# Localisation energy at an interior carbon of butadiene

## Problem

The π system of butadiene is a chain of four carbon p orbitals, C1–C2–C3–C4, holding four electrons. Treat it in the Hückel model with these premises:

- The four p orbitals are orthonormal and share one Coulomb integral $\alpha$.
- Each of the three links has the resonance integral $\beta$, with the assumed value $\beta =$ −2.5 eV. All other couplings are zero.
- When one carbon is attacked, its p orbital leaves the π system. The integrals of the remaining orbitals keep their values.

The **Wheland localisation energy** $L_r$ is the π energy after removal of orbital $r$, minus the π energy before. Electrons held at the attacked carbon are counted at energy $\alpha$ each. An electrophile leaves $q=2$ electrons there for its new bond, a radical $q=1$, and a nucleophile $q=0$. The energy of the new σ bond is not part of $L_r$.

1. Show that the three kinds of reagent give the same $L_r$, and write it as an integral along the imaginary axis.
2. Evaluate $L_2$, for attack at C2, in units of $|\beta|$, in eV and in kJ/mol.
3. Compare it with $L_1$, for attack at the terminal carbon C1.
4. Removing C2 leaves two separate fragments, C1 and C3–C4. Decide whether $L_2$ is the sum of one contribution from each fragment.

No value of $\alpha$ is supplied. Step 2 shows that none is needed.

## Solution

### Step 1. Levels and their pairing

Write the Hückel matrix as $H=\alpha I+\beta A$. The entry $A_{st}$ is 1 for linked atoms and 0 otherwise. If $x_j$ is an eigenvalue of $A$, the orbital energy is $\alpha+x_j\beta$. Since $\beta<0$, a positive $x_j$ means a bonding level.

> **Pause and predict.** Mark C1 and C3 with a star, so that each link joins a starred atom to an unstarred one. Take an eigenvector of $A$ and reverse its sign on the starred atoms. What happens to the eigenvalue?

It changes sign. Each row of $Av=xv$ equates a sum over atoms of one class to $x$ times a coefficient of the other class, so reversing one class turns $x$ into $-x$. The nonzero eigenvalues therefore come in pairs $\pm x$. The argument uses nothing but the two classes, so it holds for any alternant system, and also for what remains after an atom is removed.

### Step 2. Counting the electrons

Let the intact system $G$ have an even number $N$ of atoms and $N$ electrons. Doubly fill its bonding levels and put any remaining electrons into levels at $\alpha$. By the pairing, the sum over bonding levels is half the sum of all $|x_j|$, so

$$E(G)=N\alpha+\beta\sum_{j=1}^{N}|x_j| .$$

The residue $G-r$ has $N-1$ atoms and eigenvalues $\xi_k$.

> **Pause and predict.** The number $N-1$ is odd, and the nonzero $\xi_k$ come in pairs. What must the residue possess? Which electrons distinguish the three reagents?

The residue must have at least one eigenvalue $\xi=0$, that is, a nonbonding orbital at energy $\alpha$. Suppose it has $p$ bonding levels and $n_0=N-1-2p\ge 1$ nonbonding ones. It receives $N-q$ electrons.

- Since $2p\le N-2\le N-q$, there are enough electrons to fill all bonding levels.
- The remainder is $N-q-2p\le n_0+1\le 2n_0$, so it fits into the nonbonding levels.

The reagents thus differ in how many electrons sit in nonbonding orbitals of the residue and how many are held at atom $r$. Both places have energy $\alpha$. The total is

$$q\alpha+(N-q)\alpha+\beta\sum_{k=1}^{N-1}|\xi_k| ,$$

in which $q$ cancels. Subtracting $E(G)$ removes $\alpha$ as well:

$$L_r=|\beta|\left(\sum_{j=1}^{N}|x_j|-\sum_{k=1}^{N-1}|\xi_k|\right).$$

For attack at C2 the residue is a lone p orbital on C1 and a two-carbon unit C3–C4. Its levels are $\alpha+\beta$, $\alpha$ and $\alpha-\beta$, and the middle one belongs to C1. The electrons are placed as follows.

| Reagent | held at C2 | on C3–C4 | on C1 | total energy |
|---|---|---|---|---|
| electrophile | 2 | 2 | 0 | $4\alpha+2\beta$ |
| radical | 1 | 2 | 1 | $4\alpha+2\beta$ |
| nucleophile | 0 | 2 | 2 | $4\alpha+2\beta$ |

### Step 3. From a sum of moduli to an integral

We want a route to $L_r$ that needs the characteristic polynomials and not the individual levels. The tool is this integral, for $c>0$:

$$J(c)=\int_{-\infty}^{\infty}\ln\!\left(1+\frac{c^2}{y^2}\right)dy .$$

> **Pause and predict.** Substitute $y=ct$. How does $J(c)$ depend on $c$?

It is proportional to $c$: $J(c)=c\,J(1)$. Integration by parts gives the constant. The boundary term $t\ln(1+1/t^2)$ vanishes at $t\to\pm\infty$ and at $t\to0$, which leaves

$$J(1)=\int_{-\infty}^{\infty}\frac{2\,dt}{1+t^2}=2\pi ,\qquad J(c)=2\pi c .$$

So the logarithm turns $c^2$ into $c$, which is what a sum of moduli requires. For $c=0$ both sides are zero.

Now define the characteristic polynomial $\phi(G,x)=\det(xI-A)=\prod_j(x-x_j)$. At the imaginary argument $x=iy$, each factor has modulus $\sqrt{y^2+x_j^2}$. Hence

$$|\phi(G,iy)|=|y|^{N}\prod_{j=1}^{N}\sqrt{1+\frac{x_j^2}{y^2}},\qquad
|\phi(G-r,iy)|=|y|^{N-1}\prod_{k=1}^{N-1}\sqrt{1+\frac{\xi_k^2}{y^2}} .$$

> **Pause and predict.** We are about to integrate the logarithm of a ratio of these two. The powers of $|y|$ do not match. What factor repairs this, and what does it stand for?

Multiply the second polynomial by $y$. The factor $x$ is the characteristic polynomial of a single isolated orbital at $\alpha$, so it represents the orbital $r$ cut off from its neighbours. With it, both systems have $N$ orbitals and the powers of $|y|$ cancel:

$$\ln\left|\frac{\phi(G,iy)}{y\,\phi(G-r,iy)}\right|
=\frac12\sum_{j}\ln\!\left(1+\frac{x_j^2}{y^2}\right)-\frac12\sum_{k}\ln\!\left(1+\frac{\xi_k^2}{y^2}\right).$$

Integrate term by term with $J(c)=2\pi c$ and divide by $\pi$. The right side becomes $\sum_j|x_j|-\sum_k|\xi_k|$, which is $L_r/|\beta|$.

One more identity makes the formula compact. The diagonal element of an inverse matrix is a cofactor divided by the determinant, so

$$g_{rr}(x)\equiv\left[(xI-A)^{-1}\right]_{rr}=\frac{\phi(G-r,x)}{\phi(G,x)} .$$

Therefore

$$\boxed{\,L_r=-\frac{|\beta|}{\pi}\int_{-\infty}^{\infty}\ln\left|\,y\,g_{rr}(iy)\right|dy\,}$$

This is the localisation energy as a Coulson integral. It holds for an even alternant system with as many π electrons as atoms, under the premises of the problem. The variable $y$ is a pure number, and $|\beta|$ carries the unit of energy.

### Step 4. The resolvent element at C2

To find $g_{22}$, solve $(xI-A)v=e_2$, where $e_2$ is 1 on C2 and 0 elsewhere. Then $g_{22}=v_2$. The four rows are

$$xv_1-v_2=0,\quad xv_2-v_1-v_3=1,\quad xv_3-v_2-v_4=0,\quad xv_4-v_3=0 .$$

> **Pause and predict.** C1 and C3–C4 are not linked to each other. In what way will the two fragments enter the equation for $v_2$?

They enter as two separate terms. The first row gives $v_1=v_2/x$. The last row gives $v_4=v_3/x$, and the third then gives $v_3=x\,v_2/(x^2-1)$. Inserting both into the second row,

$$\frac{1}{g_{22}(x)}=x-\frac1x-\frac{x}{x^2-1} .$$

Divide by $x$ and set $x=iy$, so that $x^2=-y^2$:

$$\frac{1}{iy\,g_{22}(iy)}=1+\underbrace{\frac{1}{y^2}}_{\text{C1}}+\underbrace{\frac{1}{y^2+1}}_{\text{C3–C4}} .$$

The right side is real and larger than 1. Its logarithm is positive at every $y\neq0$, and so $L_2>0$: the π system loses stabilisation.

### Step 5. Evaluating the integral

Put the three terms over a common denominator:

$$L_2=\frac{|\beta|}{\pi}\int_{-\infty}^{\infty}\ln\frac{y^4+3y^2+1}{y^2\,(y^2+1)}\,dy .$$

> **Pause and predict.** The integrand grows without bound as $y\to0$. Does the integral still converge? Which orbital causes the growth?

It converges. Near $y=0$ the integrand behaves as $-2\ln|y|$, which is integrable. The factor $y^2$ in the denominator combines the $y$ of the cut-off orbital C2 with the $y$ of the nonbonding orbital on C1.

Factor the numerator as $(y^2+a^2)(y^2+b^2)$ with $a,b>0$. Comparing coefficients gives $a^2+b^2=3$ and $ab=1$. We need the sum $a+b$, and it follows without solving for $a$ and $b$:

$$(a+b)^2=a^2+b^2+2ab=5,\qquad a+b=\sqrt5 .$$

Numerator and denominator both have degree four, so $J(c)=2\pi c$ applies to each factor. The numerator contributes $2\pi(a+b)$, and the denominator takes away $2\pi(0+1)$:

$$L_2=\frac{|\beta|}{\pi}\left(2\pi\sqrt5-2\pi\right)=(2\sqrt5-2)\,|\beta| .$$

In numbers, $L_2=$ 2.472 $|\beta|$. With the assumed $|\beta|=$ 2.50 eV this is

$L_2=$ 2.472 × 2.50 eV = 6.18 eV,

or, after multiplication by the Avogadro constant, 596 kJ/mol. The coefficient of $|\beta|$ follows from the linking pattern. The values in eV and kJ/mol rest on the assumed $\beta$ and belong to the model.

**The same integral in energy units.** Let $\omega=|\beta|y$, an energy in eV. Then

$$L_2=\frac1\pi\int_{-\infty}^{\infty}\ln\!\left(1+\frac{\beta^2}{\omega^2}+\frac{\beta^2}{\omega^2+\beta^2}\right)d\omega .$$

Each fraction is a ratio of squared energies, so the logarithm has a pure number as its argument. The unit of $L_2$ comes from $d\omega$.

**Check through the levels.** The eigenvalues of $A$ for butadiene are $\pm$1.618 and $\pm$0.6180. Their moduli add up to 4.472. The residue has $1$, $0$ and $-1$, with moduli adding up to 2. The difference is 2.472, in agreement with the integral.

### Step 6. Comparison with the terminal carbon

Removing C1 leaves the three-carbon chain C2–C3–C4, with $\phi(G-1,x)=x^3-2x=x(x^2-2)$.

> **Pause and predict.** The numerator of the integrand stays the same. Which factor of the denominator changes, and does $L$ rise or fall?

The factor $y^2+1$ becomes $y^2+2$. The denominator grows, the logarithm shrinks at every $y\neq0$, and $L$ falls:

$$L_1=\frac{|\beta|}{\pi}\int_{-\infty}^{\infty}\ln\frac{y^4+3y^2+1}{y^2\,(y^2+2)}\,dy=(2\sqrt5-2\sqrt2)\,|\beta| .$$

| Attacked carbon | $L/\lvert\beta\rvert$ | $L$ in eV | $L$ in kJ/mol |
|---|---|---|---|
| C2, interior | 2.47 | 6.18 | 596 |
| C1, terminal | 1.64 | 4.11 | 396 |

The difference is $L_2-L_1=(2\sqrt2-2)|\beta|=$ 2.07 eV. In this model the terminal carbon has the lower localisation energy. By Step 2 this order is the same for electrophiles, radicals and nucleophiles.

### Step 7. Do the two fragments contribute additively?

Imagine C2 linked to one fragment at a time, and keep the corresponding term in the logarithm:

$$\Lambda_{\text{C1}}=\frac{|\beta|}{\pi}\int_{-\infty}^{\infty}\ln\!\left(1+\frac1{y^2}\right)dy=2|\beta| ,$$

$$\Lambda_{\text{C3–C4}}=\frac{|\beta|}{\pi}\int_{-\infty}^{\infty}\ln\frac{y^2+2}{y^2+1}\,dy=(2\sqrt2-2)\,|\beta| .$$

> **Pause and predict.** Call the two fragment terms $u=1/y^2$ and $w=1/(y^2+1)$. Compare $\ln(1+u+w)$ with $\ln(1+u)+\ln(1+w)$. Will $L_2$ be larger or smaller than the sum of the two $\Lambda$?

Smaller. The product $(1+u)(1+w)=1+u+w+uw$ exceeds $1+u+w$ by the positive term $uw$. Thus

$$\Lambda_{\text{C1}}+\Lambda_{\text{C3–C4}}-L_2=(2\sqrt2+2-2\sqrt5)\,|\beta| ,$$

which is 0.356 $|\beta|$, or 0.891 eV. The fragments add inside the logarithm, in $1/g_{22}$, but their energies do not add. Both links draw on the same orbital at C2, and the two together stabilise the system by less than the sum of what each would give alone.

Step 7 is illustrated by plotting the logarithms against $y$ on the positive side; they are even in $y$ and do not depend on $\beta$. The curve for both links lies above that of either fragment alone, but below the sum of the two. The area between the sum and the curve for both links, taken over the whole $y$ axis and multiplied by $|\beta|/\pi$, is the difference of 0.356 $|\beta|$.

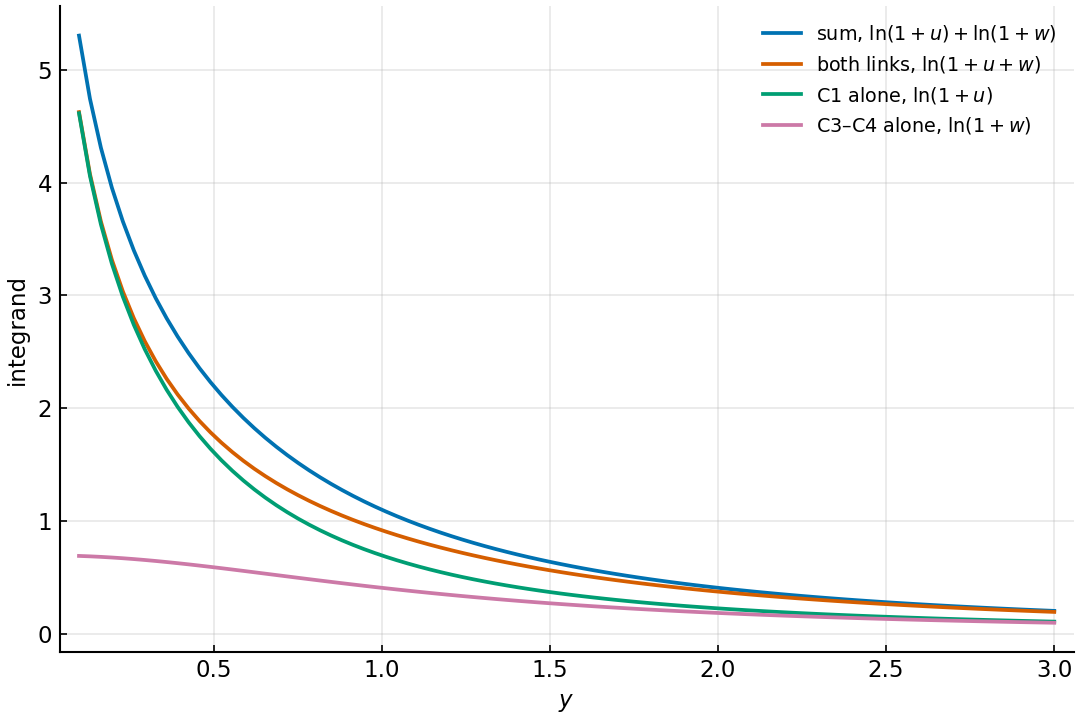

## Answers

1. $L_r=-\dfrac{|\beta|}{\pi}\displaystyle\int_{-\infty}^{\infty}\ln|y\,g_{rr}(iy)|\,dy$ for all three kinds of reagent.
2. $L_2=(2\sqrt5-2)|\beta|=$ 6.18 eV, or 596 kJ/mol, with the assumed $\beta$.
3. $L_1=(2\sqrt5-2\sqrt2)|\beta|=$ 4.11 eV, which is lower than $L_2$.
4. No. $L_2$ is smaller than the sum of the two separate fragment contributions by 0.891 eV.